# Groove deepening by a constant grain-boundary flux

A grain boundary that carries atoms away from a free surface opens a groove along the line where it meets that surface. Surface diffusion feeds the boundary from both sides and spreads the loss over a growing width. The quantity to be found is the depth $d(t)$ of the groove root below the original surface when the boundary removes volume at a constant rate.

## 1. Premises

**P1. Geometry.** The solid fills the region $z<h(x,t)$, and nothing depends on the coordinate $y$ along the groove. A stationary grain boundary lies in the plane $x=0$. The two grains are mirror images, so $h$ is even in $x$. The surface is unbounded, starts flat, $h(x,0)=0$, and stays undisturbed as $|x|\to\infty$. The root depth is $d(t)=-h(0,t)$.

**P2. Surface transport.** Matter moves along the surface by diffusion in a layer of thickness $w_s$ with diffusivity $D_s$. The surface energy $\gamma_s$ is isotropic, and $w_s$, $D_s$, $\gamma_s$, the atomic volume $\Omega$ and the temperature $T$ are constants. The model contains no evaporation, lattice diffusion, elastic energy or electric force along the surface.

**P3. Drain.** From $t=0$ on, the boundary removes a constant volume $I$ per unit time and per unit length of groove. This is the total taken from both grains, and its dimension is length²/time. It is prescribed independently of the groove shape, and the removed matter is carried off without displacing the grains.

**P4. Small slopes.** The slope satisfies $h_x^2\ll1$, and the equations are kept to first order in $h$. Subscripts $x$ and $t$ denote partial derivatives.

**P5. Root angle.** At the root, each surface rises at an angle $\beta$ to the horizontal. The two surface tensions balance the boundary tension $\gamma_b$, so $2\gamma_s\sin\beta=\gamma_b$. The root slope is $m=\tan\beta$. *Neglecting capillary grooving* means setting $m=0$ while keeping $\gamma_s$ as the driving force of surface diffusion. We carry $m$ through the algebra to find the condition under which it can be dropped.

## 2. The equation of the surface

> **Predict.** Does an atom have the higher chemical potential on a crest or in a trough? How many $x$-derivatives of $h$ will the equation for $h_t$ contain?

Per unit length in $y$, the surface energy is $\gamma_s\int\sqrt{1+h_x^2}\,dx$. By P4, its excess over that of the flat surface is $\tfrac12\gamma_s\int h_x^2\,dx$. Add a thin layer $\eta(x)$ that vanishes near the root and far away. To first order in $\eta$, an integration by parts gives the energy change

$$
\gamma_s\int h_x\eta_x\,dx=-\gamma_s\int h_{xx}\,\eta\,dx .
$$

The layer holds $\eta\,dx/\Omega$ atoms per unit length in the interval $dx$. The chemical potential, which is the energy change per added atom, is therefore

$$
\mu=\mu_0-\gamma_s\Omega\,h_{xx},
$$

where $\mu_0$ belongs to the flat surface. A crest has $h_{xx}<0$ and hence the higher chemical potential.

By the Nernst–Einstein relation, the force $-\mu_x$ gives the atoms a drift velocity $-D_s\mu_x/(k_BT)$, with $k_B$ the Boltzmann constant. Multiplying by the layer thickness gives the volume flux per unit length, counted positive toward $+x$:

$$
j=-\frac{w_sD_s}{k_BT}\,\mu_x=B\,h_{xxx},\qquad B=\frac{w_sD_s\gamma_s\Omega}{k_BT}. \tag{1}
$$

The coefficient $B$ has the dimension length⁴/time. Conservation of volume requires $h_t=-j_x$, so away from the root

$$
h_t=-B\,h_{xxxx}. \tag{2}
$$

This is Mullins' equation. Two of its four derivatives come from the curvature, one from the force and one from the conservation law. A ripple $\cos kx$ decays under it as $e^{-Bk^4t}$.

## 3. The conditions at the root

> **Predict.** Take the half-surface $x>0$. What are the sign and the size of the flux $j$ at $x=0^+$?

By mirror symmetry each grain supplies half of the drain. On the right-hand grain the matter moves toward the root, in the direction of negative $x$, so $j(0^+,t)=-I/2$. With equation (1) and P5, the two conditions at the root are

$$
h_x(0^+,t)=m,\qquad B\,h_{xxx}(0^+,t)=-\frac I2 . \tag{3}
$$

Equations (2) and (3) are linear, and the initial height is zero. The solution is thus a sum $h=h_I+h_m$, where the drain part $h_I$ solves the problem with $m=0$ and the capillary part $h_m$ solves it with $I=0$. Their root depths will be called $d_I$ and $d_m$.

## 4. The exponent from dimensions

> **Predict.** The removed volume grows in proportion to $t$. With what power of $t$ does the drain depth $d_I$ grow?

By linearity $h_I$ is proportional to $I$. The ratio $h_I/I$ has the dimension time/length and depends on $x$, $t$ and $B$. From $B$ and $t$ we form the length

$$
\ell=(Bt)^{1/4}.
$$

Then $t/\ell$ has the dimension of $h_I/I$, and $x/\ell$ is the one independent dimensionless combination of $x$, $t$ and $B$. It follows that

$$
h_I(x,t)=-\frac{It}{\ell}\,g\!\left(\frac x\ell\right),\qquad d_I=g(0)\,\frac{It}{\ell}=g(0)\,\frac{I\,t^{3/4}}{B^{1/4}}, \tag{4}
$$

with a dimensionless function $g$. The removed cross-section $It$ is spread over a width proportional to $t^{1/4}$, which leaves $t^{3/4}$ for the depth. The number $g(0)$ remains to be found.

## 5. Solution by Laplace transform

Define $H(x,s)=\int_0^\infty e^{-st}h(x,t)\,dt$ for $s>0$. Since the surface starts flat, the transform of $h_t$ is $sH$. A constant transforms into that constant divided by $s$. Equations (2) and (3) become

$$
B\,H_{xxxx}+sH=0,\qquad H_x(0,s)=\frac ms,\qquad B\,H_{xxx}(0,s)=-\frac{I}{2s}. \tag{5}
$$

> **Predict.** A fourth-order equation has four independent solutions, but (5) supplies two conditions at the root. What fixes the other two constants?

The trial function $e^{\lambda x}$ requires $\lambda^4=-s/B$. Because $(\pm1\pm i)^4=-4$ for all four choices of sign, the roots are

$$
\lambda=q\,(\pm1\pm i),\qquad q=\left(\frac{s}{4B}\right)^{1/4}.
$$

The two roots with positive real part give solutions that grow with $x$, and P1 excludes them. The remaining pair gives

$$
H=e^{-qx}\,(a\cos qx+b\sin qx), \tag{6}
$$

where $a$ and $b$ depend on $s$.

The functions $e^{-qx}\cos qx$ and $e^{-qx}\sin qx$ are the real and imaginary parts of $e^{(-1+i)qx}$. Each derivative multiplies this exponential by $(-1+i)q$, and $(-1+i)^3=2+2i$. At the root, therefore,

$$
H_x(0,s)=q\,(b-a),\qquad H_{xxx}(0,s)=2q^3(a+b).
$$

Inserting these into (5) gives

$$
b-a=\frac{m}{qs},\qquad a+b=-\frac{I}{4Bq^3s}. \tag{7}
$$

Half the difference and half the sum of these two equations are

$$
a=-\frac{I}{8Bq^3s}-\frac{m}{2qs},\qquad b=-\frac{I}{8Bq^3s}+\frac{m}{2qs}.
$$

## 6. The root depth

> **Predict.** Which of $a$ and $b$ gives the root height? Which power of $s$ must its drain term carry to agree with (4)?

Setting $x=0$ in (6) gives $H(0,s)=a$. From the definition of $q$,

$$
8Bq^3=2\sqrt2\,B^{1/4}s^{3/4},\qquad 2q=\sqrt2\,B^{-1/4}s^{1/4}.
$$

The transform of the depth is then

$$
-a=\frac{I}{2\sqrt2\,B^{1/4}}\,s^{-7/4}+\frac{m\,B^{1/4}}{\sqrt2}\,s^{-5/4}.
$$

Euler's integral for the gamma function gives $\int_0^\infty t^{\nu}e^{-st}dt=\Gamma(\nu+1)\,s^{-\nu-1}$ for $\nu>-1$. Hence $s^{-7/4}$ is the transform of $t^{3/4}/\Gamma(7/4)$, and $s^{-5/4}$ is the transform of $t^{1/4}/\Gamma(5/4)$. With capillary grooving neglected, the root depth is

$$
\boxed{\,d_I(t)=\frac{I\,t^{3/4}}{2\sqrt2\;\Gamma(7/4)\,B^{1/4}}=C\,\frac{It}{\ell}\,} \tag{8}
$$

The constant $C=1/[2\sqrt2\,\Gamma(7/4)]$ has the value 0.385, and the power of $t$ agrees with (4). In terms of the flux $I/2$ supplied by one grain, the coefficient is $2C$, or 0.769.

For $m\neq0$ the total depth is $d=d_I+d_m$, with

$$
d_m(t)=\frac{m\,(Bt)^{1/4}}{\sqrt2\;\Gamma(5/4)}=C_m\,m\,\ell . \tag{9}
$$

The constant $C_m=1/[\sqrt2\,\Gamma(5/4)]$ has the value 0.780.

> **Predict.** At fixed $I$ and $t$, does faster surface diffusion make the drain groove deeper or shallower?

It makes it shallower. Multiplying $B$ by 16 doubles $\ell$ and halves $d_I$, because the same volume is collected from twice the width. The same change doubles the capillary depth $d_m$.

Differentiating (8) gives the root speed $3d_I/(4t)$, which falls as $t^{-1/4}$ although the drain is constant. Solving (8) for the time at which $d_I$ reaches a given depth $L$ gives

$$
t_L=\left(\frac{L}{CI}\right)^{4/3}B^{1/3}.
$$

Doubling the drain divides this time by $2^{4/3}$, or 2.52, provided that P4 still holds at that depth.

## 7. Volume balance and the shape of the groove

> **Predict.** How much does the capillary part contribute to $\int h\,dx$? For $m=0$, does the whole surface lie below its original level?

Both answers follow from the integral

$$
\int_0^\infty x^n e^{(-1+i)qx}\,dx=\frac{n!}{[(1-i)q]^{\,n+1}},
$$

which equals $(1+i)/(2q)$ for $n=0$ and $(-1+i)/(2q^3)$ for $n=2$.

Take $n=0$ and count both grains. With (6), (7) and $4Bq^4=s$,

$$
2\int_0^\infty H\,dx=\frac{a+b}{q}=-\frac{I}{4Bq^4s}=-\frac{I}{s^2}.
$$

Since $1/s^2$ is the transform of $t$, we obtain $\int_{-\infty}^{\infty}h\,dx=-It$. The missing volume equals the drained volume. The slope $m$ has dropped out, so capillary grooving redistributes matter without removing any.

Now take $n=2$:

$$
\int_0^\infty x^2H\,dx=\frac{b-a}{2q^3}.
$$

By (7) this vanishes for $m=0$, so $\int_0^\infty x^2h_I\,dx=0$ at every time. The integrand is negative near the root, where $h_I<0$, and must therefore be positive somewhere else. The drain thus raises part of the surface above its original level while it removes matter overall.

## 8. The profile, and a second route to the constant

> **Predict.** Regard $h_I$ as one even function on the whole $x$-axis. Which of its derivatives jumps at the root, and what term does the jump add to (2)?

An even function with zero slope at the root has continuous $h$, $h_x$ and $h_{xx}$ there. The third derivative is odd, and by (3) it jumps from $I/(2B)$ on the left to $-I/(2B)$ on the right. The fourth derivative therefore contains $-(I/B)\,\delta(x)$, where $\delta$ is the Dirac delta function. On the whole axis, $h_I$ obeys

$$
h_t+B\,h_{xxxx}=-I\,\delta(x).
$$

Define the Fourier transform $\hat h(k,t)=\int_{-\infty}^\infty h_I\,e^{-ikx}dx$. It satisfies $\hat h_t+Bk^4\hat h=-I$ with $\hat h(k,0)=0$, and the solution is

$$
\hat h=-I\,\frac{1-e^{-Bk^4t}}{Bk^4}.
$$

This is even in $k$, so the inverse transform is $h_I=\pi^{-1}\int_0^\infty\hat h\cos kx\,dk$. Substituting $p=k\ell$ and $u=x/\ell$, and using $\ell^3/B=t/\ell$, reproduces the form (4) with

$$
g(u)=\frac1\pi\int_0^\infty\frac{1-e^{-p^4}}{p^4}\,\cos(pu)\,dp . \tag{10}
$$

To evaluate $g(0)$ and to bound the slope, we need integrals of one family. For $1<n<5$ the boundary terms of an integration by parts vanish, and the substitution $v=p^4$ gives

$$
K_n=\int_0^\infty\frac{1-e^{-p^4}}{p^n}\,dp=\frac{4}{n-1}\int_0^\infty p^{4-n}e^{-p^4}dp=\frac{1}{n-1}\,\Gamma\!\left(\frac{5-n}{4}\right).
$$

In particular, $g(0)=K_4/\pi=\Gamma(1/4)/(3\pi)$.

> **Predict.** Which properties of the gamma function turn $\Gamma(1/4)/(3\pi)$ into the constant of (8)?

The reflection formula gives $\Gamma(1/4)\,\Gamma(3/4)=\pi\sqrt2$, and the recurrence gives $\Gamma(7/4)=\tfrac34\Gamma(3/4)$. Together they yield

$$
g(0)=\frac{\sqrt2}{3\,\Gamma(3/4)}=\frac{\sqrt2}{4\,\Gamma(7/4)}=\frac{1}{2\sqrt2\;\Gamma(7/4)}=C .
$$

The Fourier and Laplace routes give the same depth.

## 9. The range of validity

> **Predict.** One premise limits (8) at long times, and the neglect of $m$ limits it at short times. Which premise is it, and what combination of $I$ and $B$ sets both time scales?

The depth $d_I$ grows faster than the width $\ell$, so the groove steepens and P4 sets the upper limit. By (4), the slope of the drain part is $-I\sqrt{t/B}\;g'(u)$. Differentiating (10) under the integral and using $|\sin pu|\le1$ gives

$$
|g'(u)|\le\frac{K_3}{\pi}=\frac{1}{2\sqrt\pi}.
$$

At every point of the surface, therefore,

$$
\left|\frac{\partial h_I}{\partial x}\right|\le S=\sqrt{\frac{t}{t_S}},\qquad t_S=\frac{4\pi B}{I^2}. \tag{11}
$$

The drain part satisfies P4 when $t\ll t_S$. The capillary part has the slope $m$ at the root, so P4 also requires $m^2\ll1$.

For the lower limit, divide (8) by (9):

$$
\frac{d_I}{d_m}=\frac{\Gamma(5/4)}{2\,\Gamma(7/4)}\,\frac Im\sqrt{\frac tB}=\sqrt{\frac{t}{t_\times}},\qquad t_\times=\left[\frac{2\,\Gamma(7/4)}{\Gamma(5/4)}\right]^2\frac{m^2B}{I^2}. \tag{12}
$$

The two depths are equal at the crossover time $t_\times$. Dropping $d_m$ omits the fraction $1/(1+\sqrt{t/t_\times})$ of the total depth. Under P1 to P5, equation (8) therefore describes the whole root depth in the window

$$
t_\times\ll t\ll t_S .
$$

Both limits are proportional to $B/I^2$. Their ratio $t_\times/t_S$ equals 0.327 times $m^2$, so the relative width of the window is set by the root angle and is independent of the strength of the drain.

## 10. Illustration: a line drained by electromigration

Consider a model metal line that stands for an aluminium interconnect. The line ends in a free face at its cathode end, and a grain boundary runs along the line and meets that face at right angles. The face is treated as the unbounded surface of P1. All material parameters below are assumed round values, so the results belong to the model and are not measured properties of aluminium.

An electric field $E$ along the line exerts on each boundary atom an electron-wind force $ZeE$ directed away from the face. Here $e$ is the elementary charge and $Z$ is the magnitude of the effective charge number. We take the boundary flux to be steady and uniform up to the face, with no stress gradient opposing it. For a boundary of width $w_b$ and diffusivity $D_b$, the Nernst–Einstein drift velocity times the width gives the drain

$$
I=\frac{w_bD_b\,ZeE}{k_BT}. \tag{13}
$$

The line is held at 500 K in a field of 500 V/m.

| Assumed parameter | Value |
|---|---|
| Atomic volume $\Omega$ | 0.017 nm³ |
| Surface energy $\gamma_s$ | 1 J/m² |
| Boundary energy $\gamma_b$ | 0.1 J/m² |
| Surface layer thickness $w_s$ | 0.5 nm |
| Boundary width $w_b$ | 0.5 nm |
| Surface diffusivity $D_s$ | 2 × 10⁻¹⁴ m²/s |
| Boundary diffusivity $D_b$ | 2 × 10⁻¹⁵ m²/s |
| Effective charge magnitude $Z$ | 10 |

Equation (1) gives $B$ = 2.46 × 10⁴ nm⁴/s, and equation (13) gives $I$ = 0.116 nm²/s. Premise P5 gives $m$ = 0.0501. From (12) and (11), the two limiting times are $t_\times$ = 1.88 × 10⁴ s and $t_S$ = 2.30 × 10⁷ s.

After $t_1$ = 5000 s, the width scale is $\ell$ = 105 nm, and (8) gives a drain depth of 2.12 nm.

> **Predict.** By what factors do $\ell$, $d_I$ and $d_m$ grow when the time is increased to $16\,t_1$ and to $81\,t_1$? Which depth is the larger at each of the three times?

The width scale and the capillary depth grow as $t^{1/4}$, by factors of 2 and 3. The drain depth grows as $t^{3/4}$, by factors of 8 and 27.

| Time | $t$ (s) | $\ell$ (nm) | $d_I$ (nm) | $d_m$ (nm) | Slope bound $S$ |
|---|---|---|---|---|---|
| $t_1$ | 5000 | 105 | 2.12 | 4.11 | 0.0148 |
| $16\,t_1$ | 80000 | 211 | 17.0 | 8.23 | 0.0590 |
| $81\,t_1$ | 4.05 × 10⁵ | 316 | 57.2 | 12.3 | 0.133 |

The first time lies before the crossover, and there the capillary depth is the larger. The other two lie after it, and there the drain depth is the larger. At the last time, $S^2$ is 0.018 and $m^2$ is 0.0025, both below 1/50, as small as P4 asks for this illustration.

By that time the boundary has removed a cross-section $It$ of 4.70 × 10⁴ nm². With capillary grooving neglected, the root of the model groove lies **57.2 nm** below the original face. Keeping the root angle raises the depth to 69.6 nm, of which the capillary part makes up 18 percent.

Equations (8) and (9) split the root depth into a drain part and a capillary part, which are plotted with their sum against time for the model line, with $B$ = 2.46 × 10⁴ nm⁴/s, $I$ = 0.116 nm²/s and $m$ = 0.0501 held fixed. On logarithmic axes $d_I$ and $d_m$ are straight lines of slopes 3/4 and 1/4 that cross at $t_\times$ = 1.88 × 10⁴ s, and the total depth bends from the capillary line toward the drain line. Equation (8) alone describes the depth only well after $t_\times$ and well before $t_S$ = 2.30 × 10⁷ s; near $t_S$ and beyond it, P4 is no longer assured and the curves merely continue the small-slope formulas.

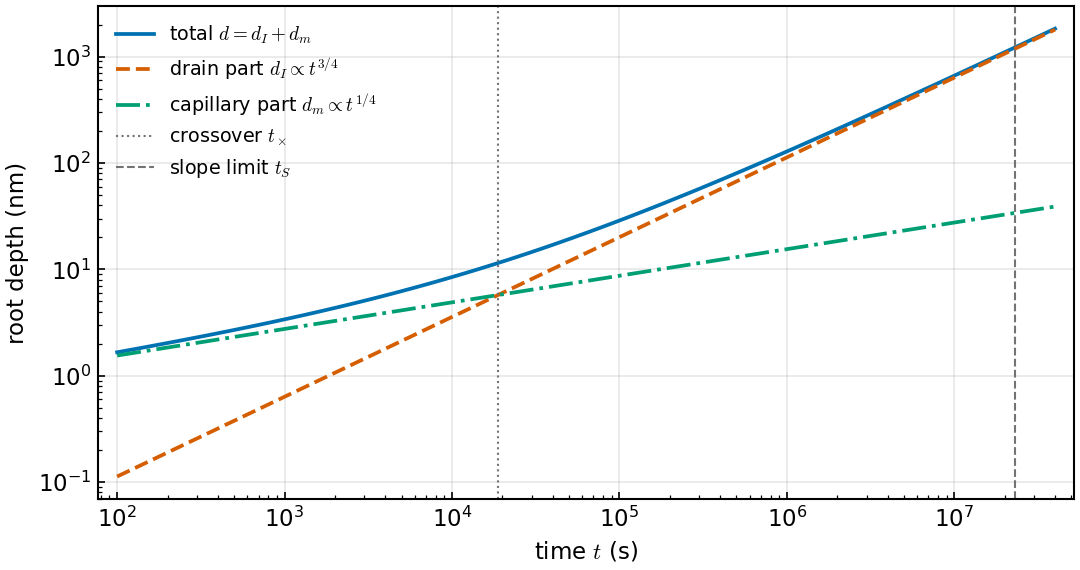

